\section*{Energy densities at a hydrogen-bond critical point}

\textbf{Lecturer.} We use Hartree atomic units: lengths are in $a_0$, the electron number density $\rho$ in $a_0^{-3}$, its Laplacian $L=\nabla^2\rho$ in $a_0^{-5}$, and energy densities in $E_{\rm h}a_0^{-3}$. The electrons are nonrelativistic, the nuclei are fixed, and there is no magnetic field. A bound state is described by real orbitals $\phi_i$ with occupations $n_i\ge0$, the natural orbitals if the state is correlated. The density and the kinetic energy density are
\begin{equation}\label{def}
\rho=\sum_i n_i\phi_i^2,\qquad G=\frac12\sum_i n_i|\nabla\phi_i|^2 .
\end{equation}
A bond critical point is a point between two nuclei where $\nabla\rho=0$ and the Hessian of $\rho$ has one positive and two negative eigenvalues. The three eigenvalues add up to $L$.

\subsection*{Problem 1. Two kinetic energy densities}

\textbf{Student.} The kinetic operator is $-\frac12\nabla^2$, so I would have written $K=-\frac12\sum_i n_i\phi_i\nabla^2\phi_i$ in place of your $G$.

\textbf{Lecturer.} Then find the difference between the two, and decide whether it vanishes at a critical point.

\paragraph{Solution.}
\textbf{Student.} Differentiating $\rho$ twice gives $L=2\sum_i n_i(|\nabla\phi_i|^2+\phi_i\nabla^2\phi_i)=4G-4K$, so
\begin{equation}\label{K}
K=G-\frac L4 .
\end{equation}
The integral of $L$ over all space vanishes by Gauss's theorem, so both give the same kinetic energy. But $\nabla\rho=0$ does not make $L$ zero, and at a critical point they can differ.

\textbf{Lecturer.} A local kinetic energy therefore needs a convention. Ours is $G$, which is a sum of squares with non-negative weights and so obeys $G\ge0$ at every point.

\subsection*{Problem 2. The local virial theorem}

\textbf{Lecturer.} Define the stress tensor
\begin{equation}
\sigma_{jl}=\frac12\sum_i n_i\left(\phi_i\,\partial_j\partial_l\phi_i-\partial_j\phi_i\,\partial_l\phi_i\right).
\end{equation}
For independent electrons in a local potential $v$, relate it to the force density $\mathbf f=-\rho\nabla v$. Then express the potential energy density, defined as $V=\mathbf r\cdot\mathbf f+\nabla\cdot(\sigma\mathbf r)$, and the total energy density $H=G+V$ through $G$ and $L$.

\paragraph{Solution.}
\textbf{Student.} In the divergence of $\sigma$ the products of a first derivative with a mixed second derivative cancel. The orbital equation $\nabla^2\phi_i=2(v-\varepsilon_i)\phi_i$ then gives
\begin{equation}
\sum_l\partial_l\sigma_{jl}=\frac12\sum_i n_i\left(\phi_i\,\partial_j\nabla^2\phi_i-\partial_j\phi_i\,\nabla^2\phi_i\right)=\rho\,\partial_jv=-f_j .
\end{equation}
By the product rule $\nabla\cdot(\sigma\mathbf r)={\rm tr}\,\sigma-\mathbf r\cdot\mathbf f$, so $V={\rm tr}\,\sigma=-K-G$. With Eq.~(\ref{K}),
\begin{equation}\label{vir}
V=\frac L4-2G,\qquad H=\frac L4-G .
\end{equation}
But you chose the divergence term to make this work. Why should $V$ be called a potential energy?

\textbf{Lecturer.} The divergence integrates to zero, so $V$ integrates to the virial of the forces. For a Coulomb centre at the origin, $v=-Z/r$, we have $\mathbf r\cdot\mathbf f=\rho v$, and that integral is the potential energy. The added term also removes the dependence on the origin, since ${\rm tr}\,\sigma$ contains no $\mathbf r$.

\textbf{Student.} Electrons in a molecule are not independent.

\textbf{Lecturer.} For a correlated state we take $V={\rm tr}\,\sigma$ as the definition. Evaluating the trace used no orbital equation, so the local virial theorem, Eq.~(\ref{vir}), still holds. Together with $G\ge0$ it gives
\begin{equation}\label{bound}
H\le\frac L4 .
\end{equation}
A negative Laplacian thus forces $H<0$. For a positive Laplacian the sign of $H$ depends on the size of $G$, which we must now estimate.

\subsection*{Problem 3. Electrons in a slowly varying potential}

\textbf{Lecturer.} Take independent electrons in a smooth potential $v$, with two electrons in each level below the chemical potential $\mu$, and let $\mu>v$ at the point considered. Expand in derivatives of $v$ through second order, counting $\nabla v$ as first order and both $|\nabla v|^2$ and $\nabla^2v$ as second. As a first step, weight each level with $e^{-\beta\varepsilon_i}$, where $\beta>0$ is an auxiliary variable, and find the weighted $\rho$, $L$ and $G$ at a critical point from the Bloch kernel
\begin{equation}
B(\mathbf r,\mathbf r')=\sum_i\phi_i(\mathbf r)\phi_i(\mathbf r')e^{-\beta\varepsilon_i},\qquad
\partial_\beta B=\left(\tfrac12\nabla^2-v\right)B .
\end{equation}

\paragraph{Solution.}
\textbf{Student.} You told me that $\nabla\rho$ vanishes, but I need the shape of $v$.

\textbf{Lecturer.} At zeroth order the electrons form a uniform gas with $\rho=p^3/3\pi^2$ and $p=\sqrt{2(\mu-v)}$. Hence $\nabla\rho=-(p/\pi^2)\nabla v$ up to terms of third order, and at a critical point $\nabla v$ drops out to our order. With the origin there and the axes along the principal directions,
\begin{equation}
v=v_0+\frac12\sum_jk_jx_j^2,\qquad \kappa=\sum_jk_j=\nabla^2v .
\end{equation}
Second order in derivatives means first order in the $k_j$.

\textbf{Student.} Then $B$ is $e^{-\beta v_0}$ times three one-dimensional factors. I write each as the free kernel with a correction,
\begin{equation}
B_j=\frac{e^{-(x-x')^2/2\beta}}{\sqrt{2\pi\beta}}\,(1+k_jw),
\end{equation}
where $w$ vanishes at $\beta=0$ so that $B$ starts as a delta function. At first order the Bloch equation becomes
\begin{equation}
\partial_\beta w+\frac{x-x'}{\beta}\,\partial_xw-\frac12\partial_x^2w=-\frac{x^2}{2},
\end{equation}
and substitution confirms the solution
\begin{equation}
w=-\frac\beta6\left(x^2+xx'+x'^2\right)-\frac{\beta^2}{12}.
\end{equation}
But at a saddle some $k_j$ is negative, and an inverted parabola has no bound levels.

\textbf{Lecturer.} The parabola is the local Taylor polynomial of $v$, and it does not describe $v$ far away. The correction is linear in $k_j$, so one formula serves for both signs. Now mark the weighted quantities with a tilde: $\tilde\rho=2B(\mathbf r,\mathbf r)$, $\tilde L=\nabla^2\tilde\rho$, and $\tilde G=\nabla\cdot\nabla'B$ at $\mathbf r'=\mathbf r$.

\textbf{Student.} On the diagonal $w=-\beta x^2/2-\beta^2/12$. At the origin $\partial_x\partial_{x'}$ gives $1/\beta$ on the Gaussian and $-\beta/6$ on $w$, and the cross terms vanish. With $Y=2(2\pi\beta)^{-3/2}e^{-\beta v_0}$,
\begin{equation}\label{til1}
\tilde\rho=Y\left(1-\frac{\kappa\beta^2}{12}\right),\qquad \tilde L=-Y\kappa\beta,
\end{equation}
\begin{equation}\label{til2}
\tilde G=\frac Y2\left[\frac3\beta\left(1-\frac{\kappa\beta^2}{12}\right)-\frac{\kappa\beta}{6}\right]=Y\left(\frac{3}{2\beta}-\frac{5\kappa\beta}{24}\right).
\end{equation}

\subsection*{Problem 4. The kinetic energy density from the density}

\textbf{Lecturer.} Replace the exponential weights by filled levels, and eliminate the potential to obtain $G$ in terms of $\rho$ and $L$.

\paragraph{Solution.}
\textbf{Lecturer.} Since $e^{-\beta\varepsilon}=\beta\int_\varepsilon^\infty e^{-\beta\mu}d\mu$, a sum $W(\mu)$ over the levels below $\mu$ has the weighted counterpart $\tilde W=\beta\int e^{-\beta\mu}W(\mu)\,d\mu$. We define the gradient expansion by inverting this transform term by term, using
\begin{equation}
\beta\int_{v_0}^\infty e^{-\beta\mu}\frac{(\mu-v_0)^m}{\Gamma(m+1)}\,d\mu=\beta^{-m}e^{-\beta v_0},\qquad m>-1 .
\end{equation}

\textbf{Student.} I need $m=\frac52,\frac32,\frac12,-\frac12$, all of them allowed. With $p=\sqrt{2(\mu-v_0)}$, the terms $Y/\beta$, $Y$, $Y\beta$ and $Y\beta^2$ become $p^5/15\pi^2$, $p^3/3\pi^2$, $p/\pi^2$ and $1/(\pi^2p)$. Equations (\ref{til1}) and (\ref{til2}) turn into
\begin{equation}
\rho=\frac{p^3}{3\pi^2}-\frac{\kappa}{12\pi^2p},\qquad
L=-\frac{\kappa p}{\pi^2},\qquad
G=\frac{p^5}{10\pi^2}-\frac{5\kappa p}{24\pi^2}.
\end{equation}
So the correction to the uniform gas is $5L/24$.

\textbf{Lecturer.} That is the correction at fixed $p$. We want it at fixed $\rho$, and $\rho$ has its own term in $\kappa$. Introduce the Thomas--Fermi energy density
\begin{equation}
t=C\rho^{5/3},\qquad C=\frac3{10}(3\pi^2)^{2/3}=2.871.
\end{equation}
At zeroth order $t=p^5/10\pi^2$ and $dt/d\rho=p^2/2$, so to first order in $\kappa$
\begin{equation}
t=\frac{p^5}{10\pi^2}-\frac{\kappa p}{24\pi^2}=\frac{p^5}{10\pi^2}+\frac{L}{24}.
\end{equation}

\textbf{Student.} Then $L/24$ of my correction is already inside $t$, and $4L/24$ remains:
\begin{equation}\label{G}
G=\frac3{10}(3\pi^2)^{2/3}\rho^{5/3}+\frac L6 .
\end{equation}

\textbf{Lecturer.} This is Abramov's expression at a critical point. Its premises are independent, spin-paired electrons, a smooth potential, $\nabla\rho=0$ and truncation at second order. Using it for a hydrogen bond adds the premise that the same local relation holds for the density of that bond.

\subsection*{Problem 5. Where the total energy density changes sign}

\textbf{Lecturer.} Combine Eqs.~(\ref{vir}) and (\ref{G}). Find the Laplacian at which $H$ vanishes, and follow $|V|/G$ as a function of the reduced Laplacian $q=L/t$.

\paragraph{Solution.}
\textbf{Student.} Substitution gives $V=L/4-2t-L/3$, so the Abramov--Espinosa energy densities are
\begin{equation}\label{GVH}
G=t\left(1+\frac q6\right),\qquad
V=-t\left(2+\frac q{12}\right),\qquad
H=-t\left(1-\frac q{12}\right).
\end{equation}
The total is negative below $q=12$ and positive above it. It changes sign at
\begin{equation}\label{star}
L^*=12\cdot\frac3{10}(3\pi^2)^{2/3}\rho^{5/3}=34.45\,\rho^{5/3}.
\end{equation}
But my $G$ turns negative for $q<-6$, which Eq.~(\ref{def}) forbids.

\textbf{Lecturer.} The truncated formula must therefore be rejected there. For $q>-6$ we have $G>0$ and $V<0$, and
\begin{equation}\label{ratio}
\frac{|V|}{G}=\frac{24+q}{12+2q}.
\end{equation}
Its derivative, $-36/(12+2q)^2$, is negative, and there are three ranges. For $-6<q<0$ both $L$ and $H$ are negative and the ratio exceeds 2. For $0<q<12$ the Laplacian is positive, $H$ is still negative, and the ratio lies between 2 and 1. For $q>12$ both are positive and the ratio falls from 1 towards $\frac12$. At $L=L^*$ itself, $G=3t$ and $V=-3t$, so $|V|/G=1$.

\textbf{Student.} At that point the correction $L/6$ is twice the leading term. How can a truncated expansion locate the threshold?

\textbf{Lecturer.} Our derivation supplies no error bound, and the factor 12 belongs to the truncated formula. The statement that $H=0$ means $|V|/G=1$ needs nothing but $H=G+V$ and $G>0$. Likewise, the ratio 2 at $L=0$ follows from Eq.~(\ref{vir}) alone. At given $\rho$ and $L$, an error $\delta G$ produces $\delta V=-2\,\delta G$ and $\delta H=-\delta G$.

\textbf{Student.} And the error can be all of $G$. For a single occupied orbital, Eq.~(\ref{def}) gives $G=|\nabla\rho|^2/8\rho$, which is zero at a critical point with $\rho>0$, whatever $L$ is.

\textbf{Lecturer.} Yes, and Eq.~(\ref{G}) reproduces that zero at no value of $q$ other than $-6$. So $q>-6$ is a consistency condition, and meeting it does not prove the estimate accurate.

\subsection*{Problem 6. A model density for FHF$^-$}

\textbf{Lecturer.} Model the symmetric linear ion with the proton at $z=0$ and the fluorine nuclei at $z=\pm d$. Omit the fluorine cores and put the 16 valence electrons into three spherical clouds,
\begin{equation}
\rho=\rho_{\rm H}+\rho_1+\rho_2=A_{\rm H}e^{-br_{\rm H}}+A_{\rm F}\left(e^{-ar_1}+e^{-ar_2}\right),
\end{equation}
where each distance is measured from the corresponding nucleus. Clouds holding $N_{\rm H}$ and $N_{\rm F}$ electrons have $A_{\rm H}=N_{\rm H}b^3/8\pi$ and $A_{\rm F}=N_{\rm F}a^3/8\pi$. The assumed parameters are $d=2.2$, $a=2.5$, $b=2$ and $N_{\rm H}=0.5$, which leaves $N_{\rm F}=7.75$. Locate the bond critical points and find $\rho$ and $L$ there.

\paragraph{Solution.}
\textbf{Student.} On the axis the transverse gradient vanishes by symmetry. For $0<z<d$ the three distances are $z$, $d-z$ and $d+z$, so $\partial_z\rho=-b\rho_{\rm H}+a\rho_1-a\rho_2$. Setting this to zero and solving for $d$ gives
\begin{equation}\label{dz}
d=\frac1a\ln\frac{2aA_{\rm F}\,e^{bz}\sinh az}{bA_{\rm H}} .
\end{equation}
The right side increases with $z$, so there is at most one root on this side of the proton. It lies at $z_b=0.441$, with a mirror image at $-z_b$, and the density there is $\rho=0.132$.

A spherical function $g(r)$ has curvature $g''$ along the radius and $g'/r$ across it. The Hessian eigenvalues are therefore
\begin{equation}
\lambda_\parallel=b^2\rho_{\rm H}+a^2(\rho_1+\rho_2),\qquad
\lambda_\perp=-\frac{b\rho_{\rm H}}{z}-\frac{a\rho_1}{d-z}-\frac{a\rho_2}{d+z},
\end{equation}
the second occurring twice. Their values are $\lambda_\parallel=0.675$ and $\lambda_\perp=-0.389$, so this is a bond critical point, with
\begin{equation}
L=\lambda_\parallel+2\lambda_\perp=-0.104.
\end{equation}
But each cloud is a convex function of its radius. How can their sum have a negative Laplacian?

\textbf{Lecturer.} Through the transverse curvatures: $\nabla^2e^{-br}=(b^2-2b/r)e^{-br}$ is negative for $r<2/b$. The critical point lies inside that radius of the hydrogen cloud, which contributes $-0.334$ to $L$. This outweighs the $0.230$ from the two fluorine clouds.

\subsection*{Problem 7. Energy densities of the model ion}

\textbf{Lecturer.} Evaluate $G$, $V$ and $H$ at this critical point. Find how far the model must be stretched to reach the threshold of Eq.~(\ref{star}), keeping the proton central and the clouds unchanged. Then decide which conclusions about the unstretched ion depend on the gradient expansion.

\paragraph{Solution.}
\textbf{Student.} The density gives $t=0.0979$, so $q=-1.06$, which satisfies $q>-6$. The Laplacian term lowers $G$ by the fraction $0.18$ of $t$. Equations (\ref{GVH}) and (\ref{ratio}) give
\begin{equation}\label{res}
G=0.0806,\qquad V=-0.187,\qquad H=-0.107,\qquad \frac{|V|}{G}=2.32.
\end{equation}
At this density the threshold is $L^*=1.17$. Since $L^*$ is positive, my negative Laplacian has to pass through zero before it can reach the threshold.

\textbf{Lecturer.} To follow that, use $z$ as the parameter: Eq.~(\ref{dz}) gives $d$, and the formulas of Problem 6 give $\rho$ and $L$. Solving $L=0$ yields $d=2.41$, and solving $q=12$ yields $d=3.88$. The table lists these two separations, the original one, and two others chosen in the remaining ranges.

\begin{center}
\begin{tabular}{cccccc}
$d$ & $\rho$ & $L$ & $q$ & $H$ & $|V|/G$\\ \hline
2.20 & 0.1317 & $-0.1040$ & $-1.06$ & $-0.1066$ & 2.32\\
2.41 & 0.1017 & 0 & 0 & $-0.0636$ & 2\\
3.00 & 0.0517 & 0.0734 & 3.56 & $-0.0145$ & 1.44\\
3.88 & 0.0193 & 0.0478 & 12 & 0 & 1\\
4.50 & 0.0097 & 0.0281 & 22.17 & $0.0011$ & 0.82
\end{tabular}
\end{center}

\textbf{Student.} I still have no error bound on $G$. Could a better kinetic energy density make $H$ positive in the unstretched ion?

\textbf{Lecturer.} No. For any orbitals that produce this density, Eq.~(\ref{bound}) gives $H\le L/4=-0.0260$. Equation (\ref{vir}) also gives $V<0$ and, whenever $G>0$, $|V|/G=2-L/4G$, which exceeds 2. The numbers in Eq.~(\ref{res}) and the separation at which $H$ vanishes belong to the model density and to the truncated expansion. The inequalities $H<0$ and $|V|>2G$ at the critical points of the model FHF$^-$ follow from the negative Laplacian and the local virial theorem alone.

As the separation $d$ grows, with the clouds held at $a=2.5$, $b=2$ and $N_{\rm H}=0.5$, the plotted ratio $|V|/G$ of Eq.~(\ref{ratio}) at the critical point falls through all three ranges. It passes 2 at $d=2.41$, where $L=0$, and would do so there for any positive $G$. It passes 1 at $d=3.88$, where $H$ changes sign, and the position of this second crossing depends on the truncated expansion.

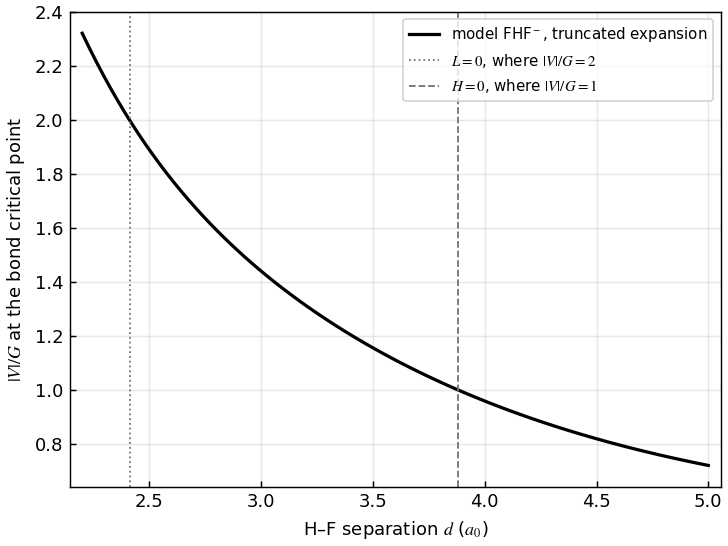

